Appendix A. Optical theorem and partial-wave bounds with inelastic channels

Conventions

Two distinguishable partners, each with zero internal angular momentum, collide with reduced mass μ, wave number k > 0, energy E = ħ²k²/(2μ) and relative speed w = ħk/μ. They form the entrance channel. The Hamiltonian is Hermitian, time independent and rotationally invariant, the forces between fragments have finite range, and every open channel consists of two fragments. "Inelastic" covers all open channels other than the entrance channel, whether the partners change their internal states or rearrange their constituents.

The time factor is exp(−iEt/ħ), so exp(ikr) is an outgoing wave. With the z axis along the incident direction, the entrance-channel part of the wave function at large separation r is

ψ → exp(ikz) + f(θ) exp(ikr)/r.   (A1)

The incident flux density is w, and a cross section is a probability per unit time divided by w. Sums over the orbital quantum number l run from 0 to ∞, a prime denotes d/dr, and

g_l = (2l + 1)π/k².

Problem 1. The elastic cross section

Let S_l be the factor by which the collision multiplies the outgoing part of the l-th partial wave in the entrance channel. Express f(θ) and σ_el through the S_l.

Solution. The plane wave has the expansion Σ (2l + 1) i^l j_l(kr) P_l(cos θ), with spherical Bessel functions j_l and Legendre polynomials P_l. At large r, j_l(kr) → sin(kr − lπ/2)/(kr). The scattered wave in (A1) is outgoing, so the incoming parts of ψ are those of the plane wave. Term by term,

ψ → [1/(2ikr)] Σ (2l + 1) u_l(r) P_l(cos θ),
u_l = S_l exp(ikr) − (−1)^l exp(−ikr),   (A2)

and the plane wave itself corresponds to S_l = 1. Subtracting it leaves

f(θ) = [1/(2ik)] Σ (2l + 1)(S_l − 1) P_l(cos θ).   (A3)

The scattered wave carries the flux w|f|² dΩ into the solid angle dΩ. Different Legendre polynomials are orthogonal, and ∫ P_l² dΩ = 4π/(2l + 1). Hence

σ_el = ∫ |f|² dΩ = (π/k²) Σ (2l + 1)|1 − S_l|².   (A4)

Problem 2. The inelastic cross section

Find the probability lost from the entrance channel per unit time, and show that |S_l| ≤ 1.

Solution. The radial current density is (ħ/μ) Im(ψ* ∂ψ/∂r). Differentiating the factor 1/r in (A2) adds a real term to ψ* ∂ψ/∂r and therefore no current. The cross terms between incoming and outgoing waves in u_l* u_l′ also have a real sum, so

Im(u_l* u_l′) = k(|S_l|² − 1).

By the orthogonality of the P_l, the net inward flux through a large sphere is w Σ g_l (1 − |S_l|²). Wave l brings in the flux w g_l and returns w g_l |S_l|² to the entrance channel.

A Hermitian Hamiltonian conserves probability, so the difference leaves through the other channels. The balance holds for each l separately, because l equals the conserved total angular momentum. Let n label the other open channels by arrangement, internal states and angular momenta. An outgoing radial wave of amplitude B_n and speed w_n, produced by a unit incoming wave, carries the fraction |S_nl|² = (w_n/w)|B_n|² of the incoming flux. Different internal states are orthogonal and different arrangements separate at large distance, so these fractions add:

|S_l|² + Σ_n |S_nl|² = 1.   (A5)

This is the unitarity condition for one column of the S matrix, and it implies |S_l| ≤ 1. Summing g_l |S_nl|² over n and l gives

σ_inel = (π/k²) Σ (2l + 1)(1 − |S_l|²).   (A6)

Problem 3. The generalised optical theorem

Show that the forward elastic amplitude determines σ_tot = σ_el + σ_inel.

Solution. Since |1 − S_l|² = 1 − 2 Re S_l + |S_l|², the quadratic terms cancel between (A4) and (A6):

σ_tot = (2π/k²) Σ (2l + 1)(1 − Re S_l).

Setting θ = 0 in (A3), where P_l(1) = 1, gives

Im f(0) = [1/(2k)] Σ (2l + 1)(1 − Re S_l).

Comparison yields the generalised optical theorem,

σ_tot = σ_el + σ_inel = (4π/k) Im f(0).   (A7)

The amplitude on the right is the elastic one, while the left side includes every excitation, quenching and rearrangement channel. The two sums agree term by term, so the theorem also holds for each partial wave alone.

Problem 4. Bounds for one partial wave

Write S_l = η exp(2iδ) with 0 ≤ η ≤ 1 and real δ. Find the allowed values of the l-th terms σ_el,l, σ_inel,l and σ_tot,l, and examine full absorption.

Solution. The three terms are

σ_inel,l = g_l (1 − η²),
σ_el,l = g_l [(1 − η)² + 4η sin²δ],
σ_tot,l = 2g_l (1 − η cos 2δ).

The first gives

0 ≤ σ_inel,l ≤ (2l + 1)π/k².   (A8)

The other two are at most 4g_l. They reach that value at S_l = −1, where the inelastic term vanishes.

Now fix the absorbed fraction P = σ_inel,l/g_l, so that η = √(1 − P). As sin²δ runs from 0 to 1, the elastic term covers the interval

[1 − √(1 − P)]² ≤ σ_el,l/g_l ≤ [1 + √(1 − P)]².   (A9)

Because 1 − √(1 − P) = P/[1 + √(1 − P)] ≥ P/2, it follows that σ_el,l ≥ σ_inel,l²/(4g_l). Any absorption is therefore accompanied by elastic scattering. At full absorption, P = 1, the interval shrinks to a point:

S_l = 0,   σ_el,l = σ_inel,l = (2l + 1)π/k².   (A10)

The reason is visible in (A3): to remove the outgoing part of the plane wave, the scattered wave has to equal that part with the opposite sign, and it then carries the same flux w g_l.

Problem 5. The s wave near threshold

From here on, cross sections denote their l = 0 terms, and f_s = (S₀ − 1)/(2ik) is the s-wave amplitude. Let the entrance radial function u be free for r ≥ R, with logarithmic derivative L = u′(R)/u(R). Suppose that L tends to a finite nonzero limit L₀ as k → 0. Find the threshold laws.

Solution. Matching u = S₀ exp(ikr) − exp(−ikr) at R gives

S₀ = exp(−2ikR)(L + ik)/(L − ik),
1 − |S₀|² = −4k Im L/|L − ik|².   (A11)

For S₀ ≠ −1 define a complex length a(k) = α − iβ, with real α and β, by

S₀ = (1 − ika)/(1 + ika).

Then f_s = −a/(1 + ika). With D = |1 + ika|² = (1 + kβ)² + k²α², equations (A4) and (A6) become

σ_el = 4π|a|²/D,   σ_inel = 4πβ/(kD),   (A12)

and (A5) requires β ≥ 0. Since Im f_s = (β + k|a|²)/D, the sum of these cross sections is (4π/k) Im f_s, in agreement with (A7).

To first order in k, (A11) reads S₀ = 1 − 2ik(R − 1/L₀). The length a(k) thus tends to the complex scattering length

a(0) = α₀ − iβ₀ = R − 1/L₀,   β₀ = −Im L₀/|L₀|².   (A13)

In this limit D → 1. With the rate coefficient defined as K = wσ_inel, the threshold laws are

σ_el → 4π|a(0)|²,   kσ_inel → 4πβ₀,   K → 4πħβ₀/μ.   (A14)

For β₀ > 0 the inelastic cross section diverges as 1/k, which is Wigner's threshold law. The bound (A8) diverges as 1/k², and the absorbed fraction P = 4kβ/D tends to zero.

Problem 6. A two-channel model

Let channel 1 be the entrance channel, and let channel 2 have the same reduced mass and a threshold lower by Δ > 0. Assume that the s-wave radial functions U = (U₁, U₂) vanish at a hard core r = b and obey

−(ħ²/2μ)U″ + MU = EU.

For b < r < R assume a well of depth V₀ and a real coupling C, so that M₁₁ = −V₀, M₂₂ = −V₀ − Δ and M₁₂ = M₂₁ = C. For r > R take M = diag(0, −Δ). Find L, and verify (A5) by calculating the flux in channel 2.

Solution. Inside the well M has the eigenvalues

λ₊ = −V₀ − Δ/2 + √(Δ²/4 + C²),
λ₋ = −V₀ − Δ/2 − √(Δ²/4 + C²).

The eigenvectors are (cos χ, sin χ) and (−sin χ, cos χ), respectively, with χ = ½ arctan(2C/Δ). For E > λ₊ the components along them are proportional to sin[q±(r − b)], where q± = √[2μ(E − λ±)]/ħ. Their logarithmic derivatives at R, taken to be finite, are y± = q± cot[q±(R − b)]. Rotating back to the channels gives U′(R) = Y U(R), with the real symmetric matrix

Y₁₁ = y₊ cos²χ + y₋ sin²χ,
Y₂₂ = y₊ sin²χ + y₋ cos²χ,
Y₁₂ = (y₊ − y₋) sin χ cos χ.

Channel 2 has no incoming wave. Outside the well U₂ is therefore proportional to exp(ipr), with p = √[2μ(E + Δ)]/ħ. The second row of the matching condition gives U₂(R) = Y₁₂U₁(R)/(ip − Y₂₂), and the first row then gives

L = Y₁₁ + Y₁₂²/(ip − Y₂₂),   Im L = −pY₁₂²/(p² + Y₂₂²).   (A15)

For a unit incoming wave, (A11) implies U₁(R) = 2ik exp(−ikR)/(L − ik). The fraction of the flux that leaves in channel 2 is

P = (p/k)|U₂(R)|² = 4kpY₁₂²/[(p² + Y₂₂²)|L − ik|²].   (A16)

By (A15) and (A11) this equals 1 − |S₀|², as (A5) requires.

Problem 7. Vibrational quenching of H₂(v = 1) by H

Apply the model to

H + H₂(v = 1, j = 0) → H + H₂(v = 0, j = 0),

where v and j are the vibrational and rotational quantum numbers. Treat the nuclei as distinguishable and spinless, and retain these two channels and no others. Take the atomic mass m = 1.008 amu and the molecular mass 2m, so that μ = 2m/3 = 0.672 amu. The assumed model parameters are Δ = 0.5 eV, V₀ = 2 meV, C = 10 meV, b = 3 Å and R = 4 Å. All results below belong to this model. Energies are quoted as E/k_B, with k_B the Boltzmann constant.

(a) Find the threshold behaviour. (b) Check (A7) and (A8) as k decreases. (c) Find a well depth and an energy at which the s wave is fully absorbed.

Solution. (a) At E = 0, equation (A15) gives Re L₀ = 0.800 Å⁻¹ and −Im L₀ = 0.00488 Å⁻¹. The premise of Problem 5 is met, and (A13) yields

α₀ = 2.75 Å,   β₀ = 0.00762 Å.

By (A14) the elastic cross section tends to 95.1 Å² and the quenching rate coefficient to 9.05 × 10⁻¹³ cm³/s. Equation (A12) gives σ_inel/σ_el = β/(k|a|²). With a(0) in place of a(k), the two cross sections are equal at k = β₀/|a(0)|², or E/k_B = 3.66 × 10⁻⁵ K.

(b) In the table σ_el comes from S₀, σ_inel = g₀P from the exit flux (A16), and the fourth column from the elastic amplitude f_s. Cross sections are in Å².

E/k_B (K) | σ_el | σ_inel | (4π/k) Im f_s | P = σ_inel/g₀
0.01 | 94.97 | 5.75 | 100.72 | 5.07 × 10⁻⁴
1 × 10⁻⁴ | 95.06 | 57.54 | 152.59 | 5.07 × 10⁻⁵
1 × 10⁻⁶ | 95.06 | 575.37 | 670.43 | 5.07 × 10⁻⁶
1 × 10⁻⁸ | 95.06 | 5753.74 | 5848.80 | 5.07 × 10⁻⁷

In every row the fourth column is the sum of the second and third, up to rounding. Elastic scattering is the larger part in the upper two rows and quenching in the lower two. As k decreases, the quenching cross section grows while its fraction P of the bound π/k² falls.

(c) By (A11), S₀ = 0 is equivalent to L = −ik. Using (A15) and det Y = y₊y₋, the real and imaginary parts of this condition become

p²Y₁₁ + y₊y₋Y₂₂ = 0,   k = pY₁₂²/(p² + Y₂₂²).

With Δ, C, b and R unchanged, one numerical solution is V₀ = 7.881 meV and E/k_B = 8.46 × 10⁻⁴ K. There f_s = i/(2k), and quenching reaches the bound (A8) with the equal elastic part required by (A10):

σ_inel = σ_el = π/k² = 1.34 × 10⁵ Å²,
σ_tot = (4π/k) Im f_s = 2π/k² = 2.68 × 10⁵ Å².

At this depth L₀ is again finite and nonzero, with β₀ = 207 Å. As k → 0, the absorbed fraction therefore falls from unity to zero, and the quenching rate coefficient tends to 4πħβ₀/μ = 2.45 × 10⁻⁸ cm³/s.

How close does quenching come to the bound π/k² as the energy falls? The figure shows σ_el and σ_inel from (A11), with L replaced by its threshold value L₀, for the original well, V₀ = 2 meV, and the deeper one, V₀ = 7.881 meV, at the same Δ, C, b and R. In the original well quenching stays far below the bound, whereas in the deeper well it touches the bound at E/k_B = 8.46 × 10⁻⁴ K, where it equals σ_el; toward threshold, in both wells, σ_el levels off and σ_inel grows only as 1/k.

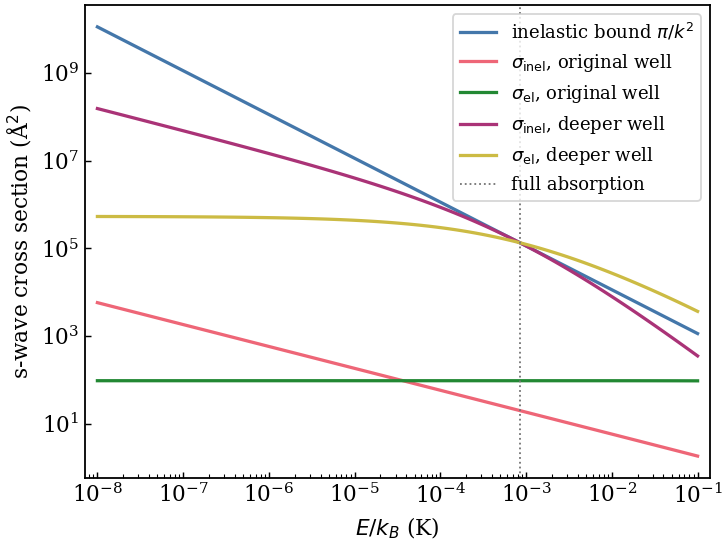

